\section*{The dilute Fermi gas to second order in $k_Fa$}

We derive the energy, chemical potential and sound speed of a repulsive two-component Fermi gas through second order in the scattering length. At each prompt marked \textbf{Predict}, work out your answer before reading on.

\subsection*{1. Premises}

(i) A uniform gas of $N$ fermions of mass $m$, half in each of two spin states, fills a volume $V$ at zero temperature. We take the thermodynamic limit, $\sum_{\mathbf k}\to V\int d^3k/(2\pi)^3$, and define
\begin{equation}
n=\frac NV=\frac{k_F^3}{3\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m},\qquad x=k_Fa ,
\end{equation}
where $a$ is the s-wave scattering length between opposite spins.

(ii) Equal spins do not interact. Opposite spins have a contact interaction of bare strength $g_0$. With fermion annihilation operators $b$,
\begin{equation}
H=\sum_{\mathbf k,\sigma}\frac{\hbar^2k^2}{2m}\,b^\dagger_{\mathbf k\sigma}b_{\mathbf k\sigma}
+\frac{g_0}{V}\sum_{\mathbf P,\mathbf k,\mathbf q}
b^\dagger_{\mathbf P+\mathbf q\uparrow}b^\dagger_{\mathbf P-\mathbf q\downarrow}
b_{\mathbf P-\mathbf k\downarrow}b_{\mathbf P+\mathbf k\uparrow}.
\label{eq:H}
\end{equation}
The second sum runs over incoming pairs $\mathbf P\pm\mathbf k$ and outgoing pairs $\mathbf P\pm\mathbf q$. The relative wave numbers $k$ and $q$ lie below a cutoff $\Lambda>2k_F$.

(iii) The parameter $x$ is positive and small. The state considered is the one that perturbation theory generates from the filled Fermi sea, without bound pairs. We expand in $a$ at fixed $\Lambda$ and then let $\Lambda\to\infty$ in each coefficient.

(iv) Sound means a small-amplitude, long-wavelength density wave without dissipation, in which the gas stays in local equilibrium and obeys its zero-temperature equation of state.

\subsection*{2. Replacing the bare coupling}

Two particles in vacuum have reduced mass $m/2$ and relative kinetic energy $\hbar^2q^2/m$. We use the convention that the scattering amplitude tends to $-a$ at zero energy, so that the zero-energy $T$ matrix is
\begin{equation}
g=\frac{4\pi\hbar^2a}{m}.
\end{equation}
The interaction in \eqref{eq:H} is independent of momentum below the cutoff. The Lippmann--Schwinger equation is therefore algebraic:
\begin{equation}
g=g_0-g_0Sg,\qquad
S=\int_{q<\Lambda}\frac{d^3q}{(2\pi)^3}\,\frac{m}{\hbar^2q^2}=\frac{m\Lambda}{2\pi^2\hbar^2}.
\end{equation}

\textbf{Predict.} Can you set $g_0=g$ in a calculation through order $a^2$?

No. Solving for $g_0$ gives
\begin{equation}
g_0=\frac{g}{1-gS}=g+g^2S+\dots
\label{eq:g0}
\end{equation}
The energy of first order in $g_0$ thus contains a piece of second order in $a$, proportional to $\Lambda$.

\subsection*{3. Zeroth and first order}

Write $E=E_0+E_1+E_2+\dots$, with $E_j\propto a^j$. The mean of $k^2$ over the Fermi sphere is $3k_F^2/5$, so $E_0/N=3E_F/5$.

\textbf{Predict.} Which interaction terms have a nonzero expectation value in the Fermi sea?

Those with $\mathbf q=\mathbf k$, which return both particles to their original states. Each of the $(N/2)^2$ pairs of opposite spin contributes $g_0/V$, giving the energy density $g_0n^2/4$. By \eqref{eq:g0}, its part linear in $a$ yields
\begin{equation}
\frac{E_1}{N}=\frac{gn}{4}=\frac{\hbar^2k_F^3a}{3\pi m}=\frac{2}{3\pi}\,xE_F .
\label{eq:E1}
\end{equation}
The remaining energy density $g^2Sn^2/4$ belongs to $E_2/V$.

\subsection*{4. Second order}

Put $\mathbf k_{1,2}=\mathbf P\pm\mathbf k$ and $\mathbf k_{3,4}=\mathbf P\pm\mathbf q$. Let $f_i$ be 1 for $k_i<k_F$ and 0 otherwise. A term with $\mathbf q\ne\mathbf k$ empties states 1 and 2 and fills states 3 and 4, so it acts with the Pauli factor $f_1f_2(1-f_3)(1-f_4)$. Each such excited state is reached by one term of \eqref{eq:H}, with a matrix element of magnitude $|g_0|/V$. The excitation energy is $\hbar^2(q^2-k^2)/m$, which is positive because $P^2+k^2<k_F^2<P^2+q^2$.

Second-order perturbation theory subtracts the squared matrix element divided by the excitation energy, summed over these states. Here $g_0^2=g^2$ to the order required. We add the remainder from Section 3, writing $n^2/4=\int d^3k_1\,d^3k_2\,f_1f_2/(2\pi)^6$:
\begin{equation}
\frac{E_2}{V}=\frac{mg^2}{(2\pi)^9\hbar^2}\int d^3k_1\,d^3k_2\,f_1f_2
\int_{q<\Lambda}d^3q\left[\frac{(1-f_3)(1-f_4)}{k^2-q^2}+\frac1{q^2}\right].
\label{eq:E2}
\end{equation}

\textbf{Predict.} Does this expression have a limit as $\Lambda\to\infty$?

It does. At large $q$ we have $f_3=f_4=0$, and the bracket behaves as $-k^2/q^4$, which is integrable at infinity in three dimensions. The remainder from the first order has cancelled the divergence.

\subsection*{5. Splitting the Pauli factor}

Expand $(1-f_3)(1-f_4)=1-f_3-f_4+f_3f_4$. The separate pieces have poles at $q=k$. We treat them alike, replacing $1/D$ by $D/(D^2+\eta^2)$ for $D=k^2-q^2$ and letting $\eta\to0$. This leaves their sum unchanged and makes each piece a principal value, denoted by $\mathcal P$.

\textbf{Predict.} Two of the four pieces drop out. Which ones?

The piece with 1, taken together with $1/q^2$, gives
\begin{equation}
4\pi\,\mathcal P\!\int_0^\Lambda\frac{k^2\,dq}{k^2-q^2}
=2\pi k\ln\frac{\Lambda+k}{\Lambda-k}\;\longrightarrow\;0
\qquad(\Lambda\to\infty).
\end{equation}
The piece with $f_3f_4$ vanishes by symmetry. The measure $8\,d^3P\,d^3k\,d^3q$ and the product $f_1f_2f_3f_4$ are unchanged under $\mathbf k\leftrightarrow\mathbf q$, while the denominator changes sign.

The pieces with $f_3$ and $f_4$ are equal, as the substitution $\mathbf q\to-\mathbf q$ shows. Keep the first and double it. The cutoff does not restrict it, since $q\le k_3+P<2k_F$. Now use $d^3q=d^3k_3$ and
\begin{equation}
q^2-k^2=(\mathbf q-\mathbf k)\cdot(\mathbf q+\mathbf k)=(\mathbf k_3-\mathbf k_1)\cdot(\mathbf k_3-\mathbf k_2).
\end{equation}
Measuring the wave vectors in units of $k_F$ extracts nine powers of $k_F$ from the measure and two from the denominator:
\begin{equation}
\frac{E_2}{V}=\frac{2mg^2k_F^7}{(2\pi)^9\hbar^2}\,J,\qquad
J=\mathcal P\!\int_{k_1,k_2,k_3<1}
\frac{d^3k_1\,d^3k_2\,d^3k_3}{(\mathbf k_3-\mathbf k_1)\cdot(\mathbf k_3-\mathbf k_2)}.
\label{eq:J}
\end{equation}

\subsection*{6. From nine dimensions to one}

\textbf{Predict.} Which coordinates turn the denominator into a product of two scalars?

Take spherical coordinates for $\mathbf k_1$ centred on $\mathbf k_3$. Write $\mathbf k_1=\mathbf k_3-p\,\mathbf e$, with $p\ge0$ and a unit vector $\mathbf e$, so that $d^3k_1=p^2\,dp\,d\Omega$. Let $z$ and $w$ be the components of $\mathbf k_3$ and $\mathbf k_2$ along $\mathbf e$. The denominator becomes $p(z-w)$.

Let $\rho$ be the length of the part of $\mathbf k_3$ perpendicular to $\mathbf e$, and put $s=\sqrt{1-\rho^2}$. The condition $k_3<1$ reads $|z|<s$. The condition $k_1<1$ reads $(z-p)^2<s^2$, which for $p\ge0$ means $p<z+s$. The radial integral is
\begin{equation}
\int_0^{z+s}\frac{p^2\,dp}{p}=\frac{(z+s)^2}{2}.
\end{equation}
For $\mathbf k_2$, slice the unit sphere into discs of area $\pi(1-w^2)$. Its integral is then $\pi L(z)$, and the identity $1-w^2=(z-w)(z+w)+1-z^2$ gives
\begin{equation}
L(z)=\mathcal P\!\int_{-1}^1\frac{1-w^2}{z-w}\,dw=2z+(1-z^2)\,\ell(z),\qquad
\ell(z)=\ln\frac{1+z}{1-z}.
\end{equation}
For $\mathbf k_3$, the volume element $2\pi\rho\,d\rho\,dz$ becomes $2\pi s\,ds\,dz$ with $|z|<s<1$. Nothing now depends on $\mathbf e$, so the solid angle contributes $4\pi$:
\begin{equation}
J=4\pi^3\int_{-1}^1dz\,L(z)\int_{|z|}^1 s\,(z+s)^2\,ds .
\end{equation}

\textbf{Predict.} Which term of $(z+s)^2$ survives the integration over $z$?

Since $L$ is odd and the limits of $s$ are even in $z$, the cross term $2zs$ survives. Its integral over $s$ is $\frac23z(1-|z|^3)$, and hence
\begin{equation}
J=\frac{16\pi^3}{3}\int_0^1z(1-z^3)L(z)\,dz
=\frac{16\pi^3}{3}\left[\frac13+A_1-A_3-A_4+A_6\right],
\label{eq:J1}
\end{equation}
where $A_j=\int_0^1z^j\ell(z)\,dz$ and the $\frac13$ is $\int_0^12z^2(1-z^3)\,dz$.

Integrate $A_j$ by parts with the antiderivative $(z^{j+1}-1)/(j+1)$, which makes both boundary terms vanish. As $\ell'(z)=2/(1-z^2)$,
\begin{equation}
A_j=\frac{2}{j+1}\int_0^1\frac{1-z^{j+1}}{1-z^2}\,dz .
\end{equation}
For $j=1,3,4,6$ the integrands reduce to $1$, $1+z^2$, $z+z^3+1/(1+z)$ and $z+z^3+z^5+1/(1+z)$. Therefore
\begin{equation}
A_1=1,\qquad A_3=\frac23,\qquad A_4=\frac3{10}+\frac25\ln2,\qquad A_6=\frac{11}{42}+\frac27\ln2 .
\end{equation}
The bracket in \eqref{eq:J1} adds up to $\frac2{35}(11-2\ln2)$, so
\begin{equation}
J=\frac{32\pi^3}{105}\,(11-2\ln2).
\end{equation}

\subsection*{7. Energy, chemical potential and sound speed}

Insert $g=4\pi\hbar^2a/m$ in \eqref{eq:J} and divide by $n$. This gives $E_2/N=3Jx^2E_F/(8\pi^5)$. Adding $E_0/N$ and \eqref{eq:E1}, we obtain the Huang--Yang--Lee energy through order $x^2$, under premises (i)--(iii):
\begin{equation}
\frac EN=E_F\left[\frac35+\frac{2}{3\pi}\,x+\frac{4(11-2\ln2)}{35\pi^2}\,x^2\right].
\label{eq:energy}
\end{equation}

\textbf{Predict.} The chemical potential is $\mu=d(E/V)/dn$ at fixed $a$. By what factor is each coefficient multiplied?

Both $E_F$ and $x$ depend on the density, through $k_F\propto n^{1/3}$. The term with $x^j$ in $E/V$ scales as $n^{(5+j)/3}$, so the factors are $5/3$, $2$ and $7/3$:
\begin{equation}
\mu=E_F\left[1+\frac{4}{3\pi}\,x+\frac{4(11-2\ln2)}{15\pi^2}\,x^2\right].
\label{eq:mu}
\end{equation}

Now use premise (iv). At zero temperature the Gibbs--Duhem relation makes a pressure change equal to $n\,d\mu$. For a density perturbation $\delta n$ and flow velocity $\mathbf u$, the linearised continuity and Euler equations are
\begin{equation}
\partial_t\,\delta n=-n\,\nabla\cdot\mathbf u,\qquad
m\,\partial_t\mathbf u=-\frac{d\mu}{dn}\,\nabla\delta n .
\end{equation}
Eliminating $\mathbf u$ gives $\partial_t^2\delta n=c^2\nabla^2\delta n$, with $c^2=(n/m)\,d\mu/dn$.

\textbf{Predict.} Apply the scaling argument once more to find $c^2$.

The term with $x^j$ in \eqref{eq:mu} scales as $n^{(2+j)/3}$, so the factors are $2/3$, $1$ and $4/3$. Taking out $2E_F/(3m)=v_F^2/3$ leaves, through order $x^2$,
\begin{equation}
c^2=\frac{v_F^2}{3}\left[1+\frac2\pi\,x+\frac{8(11-2\ln2)}{15\pi^2}\,x^2\right].
\label{eq:c}
\end{equation}

\subsection*{8. Illustration: a model of repulsive $^6$Li}

Take two spin states of $^6$Li, with $m=6.015$ amu, in a field of 600 G. We represent the interaction at this field by an assumed scattering length $a=20$ nm, so the results are those of the model. Choosing $x$ fixes $k_F=x/a$ and the density. Equations \eqref{eq:energy}, \eqref{eq:mu} and \eqref{eq:c} give the following values; for the ideal gas the last three columns would be $3/5$, $1$ and $1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $n$ ($\mu\mathrm{m}^{-3}$) & $E/(NE_F)$ & $\mu/E_F$ & $3c^2/v_F^2$ \\
\hline
0.2 & 33.8 & 0.647 & 1.095 & 1.148 \\
0.3 & 114 & 0.674 & 1.151 & 1.238 \\
0.4 & 270 & 0.703 & 1.211 & 1.338 \\
\hline
\end{tabular}
\end{center}

At $x=0.3$, the Fermi energy is $E_F/k_B=9.07\ \mu$K, where $k_B$ is Boltzmann's constant. The energy per particle corresponds to $6.11\ \mu$K and the chemical potential to $10.4\ \mu$K. The square root of \eqref{eq:c} gives $c=102$ mm/s, against the ideal-gas value $v_F/\sqrt3=91.4$ mm/s.

\textbf{Predict.} In which of the three quantities is the second-order term largest relative to the first-order term?

In $c^2$, because each density derivative weights the higher power of $x$ more heavily. The first derivative multiplies the ratio of the two terms by $7/6$ and the second by a further $4/3$. At $x=0.4$ the ratio is 0.21 for the energy, 0.24 for the chemical potential and 0.33 for the squared sound speed.

The curve for $c^2$ bends away from its straight first-order line fastest, as the figure shows by comparing $c^2$, $\mu$ and $E/N$, each divided by its ideal-gas value, through first and through second order in $x$. These ratios depend on $x$ alone, so the curves hold for any $m$ and $a$. The gap within each pair grows as $x^2$, and at $x=0.4$ it reaches 0.083 for $c^2$, against 0.042 for $\mu$ and 0.030 for $E/N$.

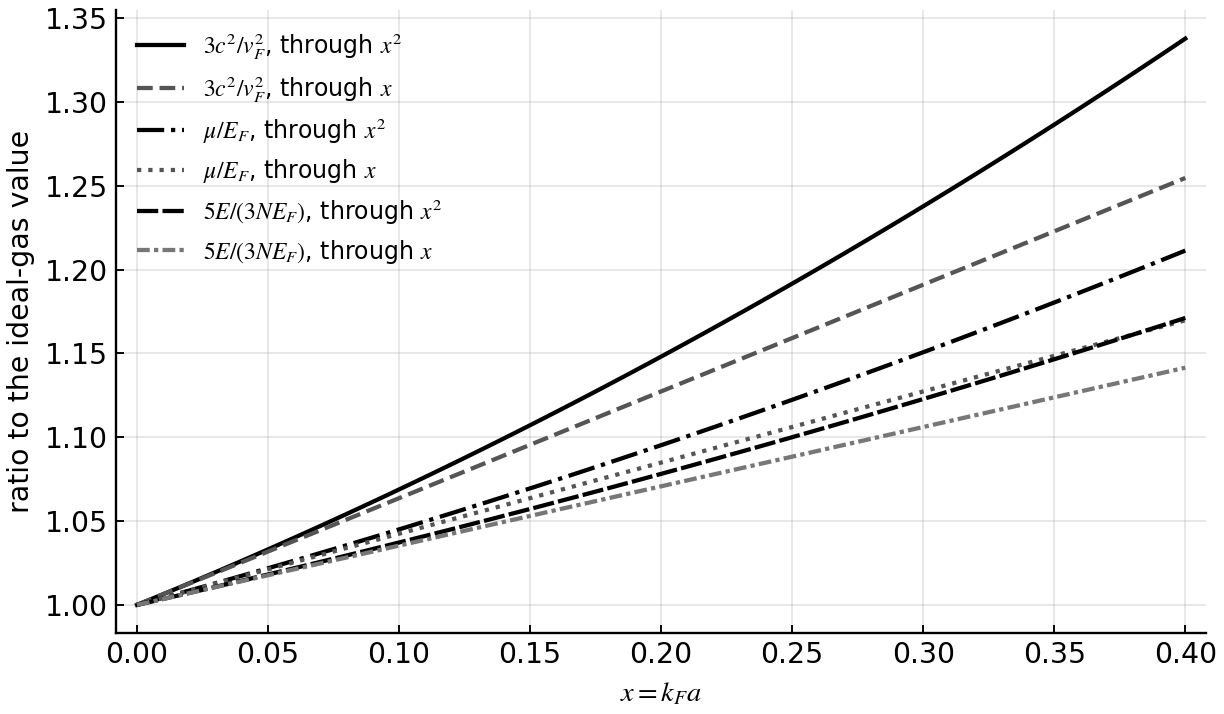

